# Decay length of edge disturbances in a finite-thickness pad

## Statement

**Premises.** A pad of thickness $h$ is a homogeneous, isotropic, linearly elastic layer with shear modulus $\mu$ and Poisson ratio $\nu$, where $-1<\nu<1/2$. Strains are small and static. The lower face is bonded to a rigid platen. A flat, rigid, frictionless wafer covers $x>0$ in full contact, without tilt. Its edge at $x=0$ is straight, the deformation is plane strain, and pad and wafer extend indefinitely away from the edge. Pressure $p$ is positive in compression. Write

$$\kappa=3-4\nu>1 .$$

**Result.** At any fixed positive distance from the edge and beyond, the contact pressure is

$$p(x)=p_0-C\,e^{-sx/h}+O\!\left(e^{-\pi x/h}\right),$$

where $p_0$ is the uniform pressure far from the edge, $C$ is set by the conditions outside the wafer, and $s$ is the smallest positive root of

$$(3-4\nu)\sin 2s=2s,\qquad 0<s<\frac{\pi}{2}.$$

The decay length is $\ell=h/s$. Near incompressibility

$$s=\sqrt{3(1-2\nu)}\left[1-\frac{7}{10}(1-2\nu)+O\!\left((1-2\nu)^2\right)\right].$$

The coefficient $C$ contains the factor $1+\kappa\cos 2s$. This factor vanishes at one Poisson ratio, $\nu=$ 0.185, where the term $e^{-sx/h}$ is absent from the contact pressure.

**Values.** A solid polyurethane sheet with $\nu=$ 0.45 is treated as such a layer, with an assumed thickness of 2 mm. The two neighbouring Poisson ratios show the approach to incompressibility.

| $\nu$ | root $s$ | $\sqrt{3(1-2\nu)}$ | $\ell/h$ |
|---|---|---|---|
| 0.40 | 0.686 | 0.775 | 1.46 |
| 0.45 | 0.513 | 0.548 | 1.95 |
| 0.49 | 0.242 | 0.245 | 4.14 |

For the sheet with $\nu=$ 0.45 the model gives $\ell=$ 3.90 mm. The leading term falls by a factor of 100 over 17.9 mm. The square-root estimate exceeds the root by 6.7 percent.

## The roots of the characteristic equation

Both derivations lead to $\kappa\sin w=w$ with $w=2s$. Complex roots must be included, because the slowest decay belongs to the smallest positive real part. Put $w=a+ib$ with $a>0$:

$$\kappa\sin a\cosh b=a,\qquad \kappa\cos a\sinh b=b .$$

Consider $0<a\le 2\pi$. The first equation requires $\sin a>0$, hence $a<\pi$. If $b\ne0$, the second requires $\cos a=b/(\kappa\sinh b)>0$, hence $a<\pi/2$. Division of the two equations then gives

$$\frac{\tan a}{a}=\frac{\tanh b}{b}.$$

The left side exceeds 1 and the right side is below 1, a contradiction. Therefore $b=0$ and $\sin a/a=1/\kappa$. Since $\sin a/a$ decreases from 1 to 0 on $(0,\pi)$, there is one such root. Every other root with positive real part has $\operatorname{Re}s>\pi$. On the imaginary axis, $\kappa\sinh b=b$ leaves $b=0$ alone.

The root is simple. The function $\sin w-w\cos w$ vanishes at $w=0$ and has derivative $w\sin w>0$ on $(0,\pi)$, so $\kappa\cos w<\kappa\sin w/w=1$. The derivative $\kappa\cos w-1$ of $\kappa\sin w-w$ is thus nonzero at the root.

As $\nu\to1/2$, $\kappa\to1$ and the root tends to zero. Expansion of the characteristic equation gives

$$1-2\nu=\frac{\kappa-1}{2}=\frac12\left(\frac{2s}{\sin2s}-1\right)=\frac{s^2}{3}+\frac{7s^4}{45}+O(s^6).$$

Inversion gives $s^2=3(1-2\nu)-\frac{21}{5}(1-2\nu)^2+\dots$, whose square root is the stated limit with its first correction.

The exact root $s$ is compared with its square-root limit, without and with the first correction, as a function of $\nu$, the only parameter on which it depends. The limit alone lies above the root and the corrected form below it, but closer. All three curves merge as $\nu\to1/2$.

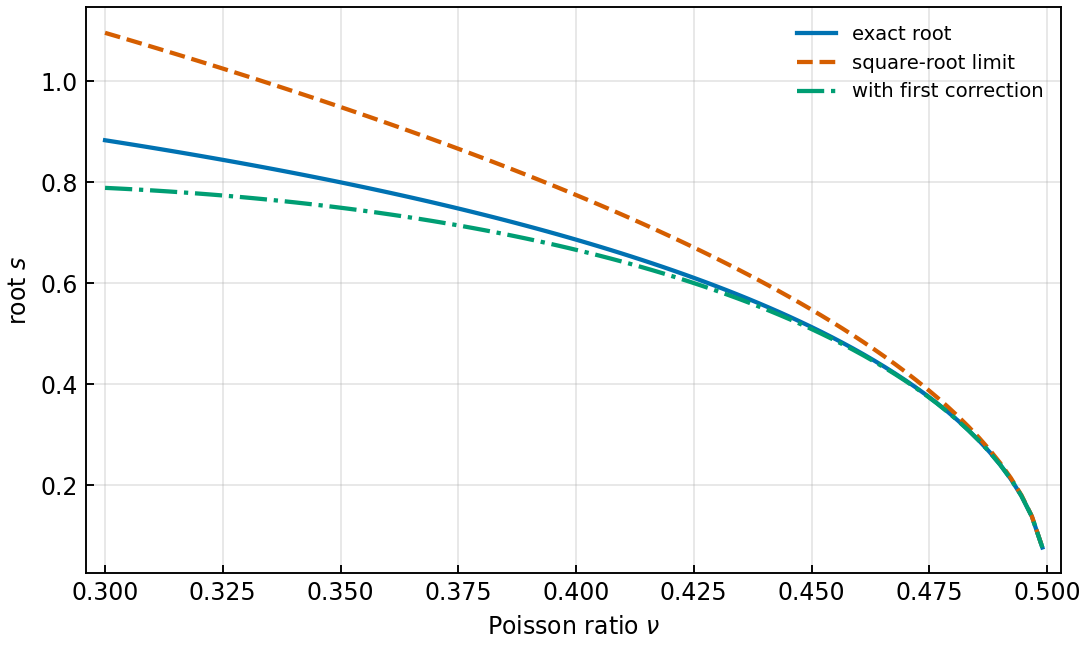

## Derivation 1: separated fields under the wafer

Measure $z$ downward from the wafer face, so that the platen is at $z=h$. Let $u$ and $v$ be the displacements along $x$ and $z$, after subtraction of the uniform compression. The conditions under the wafer are

$$v=0,\quad \partial_z u+\partial_x v=0\quad(z=0);\qquad u=v=0\quad(z=h).$$

With the dilatation $e=\partial_xu+\partial_zv$, equilibrium reads

$$(1-2\nu)\nabla^2u+\partial_xe=0,\qquad (1-2\nu)\nabla^2v+\partial_ze=0 .$$

**Symmetry.** Seek fields proportional to $e^{-kx}$ with $\operatorname{Re}k>0$. Their dependence on $z$ obeys a linear system with data $u,\partial_zu,v,\partial_zv$ at $z=0$. The wafer conditions set $v=0$ and $\partial_zu=0$ there. The part with $u$ odd and $v$ even in $z$ then has zero data and vanishes. What remains has $u$ even and $v$ odd, with two free constants.

**General field.** The divergence of the equilibrium equations gives $\nabla^2e=0$. The even solution is written

$$e=2(1-2\nu)Bk\cos kz\;e^{-kx}.$$

The first equilibrium equation becomes $\nabla^2u=2Bk^2\cos kz\,e^{-kx}$. Its even solution is

$$u=\left[A\cos kz+B\,kz\sin kz\right]e^{-kx}.$$

Integration of $\partial_zv=e-\partial_xu$ from $v=0$ at $z=0$ yields

$$v=\left[(A+\kappa B)\sin kz-B\,kz\cos kz\right]e^{-kx}.$$

Then $\nabla^2v=2Bk^2\sin kz\,e^{-kx}$, which satisfies the second equilibrium equation.

**Bonded face.** With $s=kh$, the conditions at $z=h$ are

$$A\cos s+B\,s\sin s=0,\qquad A\sin s+B(\kappa\sin s-s\cos s)=0 .$$

A nonzero field requires a vanishing determinant:

$$\kappa\sin s\cos s-s\cos^2s-s\sin^2s=\frac{\kappa\sin2s-2s}{2}=0 .$$

This is the characteristic equation. By the root analysis, the slowest field decays as $e^{-sx/h}$ with the real root $0<s<\pi/2$, and all others have $\operatorname{Re}(kh)>\pi$.

**Contact pressure of the slowest field.** From $\sigma_{zz}=\frac{2\mu\nu}{1-2\nu}e+2\mu\,\partial_zv$,

$$\sigma_{zz}(z=0)=2\mu k\left[A+2(1-\nu)B\right]e^{-kx}.$$

The first bonded condition gives $A=-Bs\tan s$, and the characteristic equation gives $s\tan s=\kappa\sin^2s$. With $2(1-\nu)=(\kappa+1)/2$,

$$p-p_0=-\mu kB\,(1+\kappa\cos2s)\,e^{-sx/h}.$$

The factor vanishes if $\kappa\cos w=-1$. Together with $\kappa\sin w=w$ this means $\tan w=-w$ and $\kappa=\sqrt{1+w^2}$. On $(0,\pi)$ this has one solution, since $\tan w$ is positive below $\pi/2$ and $\tan w+w$ increases from $-\infty$ to $\pi$ above it. The solution gives the exceptional Poisson ratio in the statement. At $\nu=$ 0.45 the factor is 1.62, so the slowest field does carry contact pressure.

## Derivation 2: surface stiffness and its poles

This route treats the whole upper surface as a face with prescribed normal displacement and no shear traction. The pressure under the wafer then follows from the shape of the surface outside it.

**Transfer through the thickness.** Measure $y$ upward from the platen. For a real wavenumber $q>0$ put $\eta=qy$ and

$$u_x=U\sin qx,\quad u_y=V\cos qx,\quad \sigma_{xy}=\mu qT\sin qx,\quad \sigma_{yy}=\mu qS\cos qx .$$

Hooke's law and equilibrium become $d\mathbf f/d\eta=M\mathbf f$ for $\mathbf f=(U,V,T,S)^{\mathsf T}$, with

$$M=\begin{pmatrix}0&1&1&0\\-(1-2m)&0&0&m\\4(1-m)&0&0&1-2m\\0&0&-1&0\end{pmatrix},\qquad m=\frac{1-2\nu}{2(1-\nu)}=\frac{\kappa-1}{\kappa+1}.$$

Let $J=M^2-I$. Multiplication gives $J^2=0$, so the even and odd parts of the exponential series end at first order in $J$:

$$e^{M\eta}=\cosh\eta\,I+\frac{\eta\sinh\eta}{2}J+M\left[\sinh\eta\,I+\frac{\eta\cosh\eta-\sinh\eta}{2}J\right].$$

The platen imposes $\mathbf f(0)=(0,0,T_0,S_0)^{\mathsf T}$. On the unit vectors $\mathbf e_T,\mathbf e_S$ of the last two components,

$$J\mathbf e_T=(1-m)(0,-1,2,0)^{\mathsf T},\qquad J\mathbf e_S=(1-m)(1,0,0,-2)^{\mathsf T}.$$

At the upper face, with $a=qh$, this gives

$$\begin{aligned}
(\kappa+1)V&=-a\sinh a\;T_0+(\kappa\sinh a-a\cosh a)S_0,\\
(\kappa+1)T&=[(\kappa+1)\cosh a+2a\sinh a]T_0+[2a\cosh a-(\kappa-1)\sinh a]S_0,\\
(\kappa+1)S&=-[(\kappa-1)\sinh a+2a\cosh a]T_0+[(\kappa+1)\cosh a-2a\sinh a]S_0 .
\end{aligned}$$

**Stiffness.** The condition $T=0$ is met by

$$T_0=-c\,[2a\cosh a-(\kappa-1)\sinh a],\qquad S_0=c\,[(\kappa+1)\cosh a+2a\sinh a].$$

Substitution and $\cosh^2a-\sinh^2a=1$ give

$$V=\frac c2F(a),\quad F=\kappa\sinh2a-2a;\qquad S=\frac{c}{\kappa+1}D(a),\quad D=4a^2+\kappa^2+1+2\kappa\cosh2a .$$

The ratio of normal stress to normal displacement at the surface is therefore

$$G(q)=\frac{2\mu q}{\kappa+1}\,\frac{D(qh)}{F(qh)},$$

an even function of $q$ with the finite value $G(0)=\mu(\kappa+1)/[(\kappa-1)h]$.

**Pressure under the wafer.** Let the wafer press the surface down by $\delta$. Write the surface displacement as $-\delta+g(x)$, where $g=0$ for $x>0$ and $g$ is bounded for $x<0$. Superposition gives, for $x>0$,

$$p(x)=G(0)\delta-\int_{-\infty}^{0}K(x-x')\,g(x')\,dx',\qquad K(x)=\int_{-\infty}^{\infty}G(q)e^{iqx}\frac{dq}{2\pi}.$$

Here $K$ is a generalized function, since $G$ grows as $|q|$. For $x\neq0$ it is an ordinary function, found from two integrations by parts:

$$x^2K(x)=-\frac1{2\pi}\int_{-\infty}^{\infty}G''(q)\,e^{iqx}\,dq .$$

This integral converges absolutely: $G$ differs from $4\mu|q|/(\kappa+1)$ by a term that decays exponentially as $|q|\to\infty$, so $G''$ decays exponentially. The same decay holds for $|\operatorname{Re}q|\to\infty$ in the strip $0\le\operatorname{Im}(qh)\le\pi$.

**Pole.** Shift the path to $\operatorname{Im}(qh)=\pi$. Poles of $G$ are zeros of $F$, and with $a=is$

$$F(is)=i\,(\kappa\sin2s-2s).$$

By the root analysis, the strip contains at most one pole, at $q=is/h$ with the real root $s$, and none lies on its borders. Near this point $G=R/(q-is/h)+\dots$, with $R=0$ if the pole is absent, and the residue of $G''e^{iqx}$ is $-Rx^2e^{-sx/h}$. Hence, for $x>0$,

$$K(x)=iR\,e^{-sx/h}+O\!\left(\frac{e^{-\pi x/h}}{x^2}\right).$$

At the pole $4s^2=\kappa^2\sin^22s$, which turns $D$ into $(1+\kappa\cos2s)^2$. With $F'(is)=2(\kappa\cos2s-1)$,

$$iR=\frac{\mu s}{h^2}\,\frac{(1+\kappa\cos2s)^2}{(\kappa+1)(1-\kappa\cos2s)} .$$

**Conclusion.** Insertion of $K$ into the pressure integral gives the stated result with $p_0=G(0)\delta$ and

$$C=iR\int_{-\infty}^{0}g(x')\,e^{sx'/h}\,dx' .$$

Since $\kappa\cos2s<1$, $iR$ is not negative. If the pad surface outside stands nowhere below the plane of the wafer face, then $g\ge0$ and $C\ge0$: the leading term lowers the pressure toward the edge.

## What each route assumes

Both routes use the elastic layer, the bonded lower face, plane strain, and the flat, frictionless, untilted wafer in full contact.

**Derivation 1** sets conditions under the wafer alone. Tractions outside, including shear, may be arbitrary. It assumes that the edge disturbance can be expanded in decaying separated fields, and it leaves the amplitude $B$ undetermined.

**Derivation 2** needs no such expansion, because the contour shift isolates the leading term and bounds the rest. It assumes instead that the upper surface outside the wafer is also free of shear traction and that its displacement is bounded. In return it gives the coefficient $C$ in terms of the surface shape outside the wafer.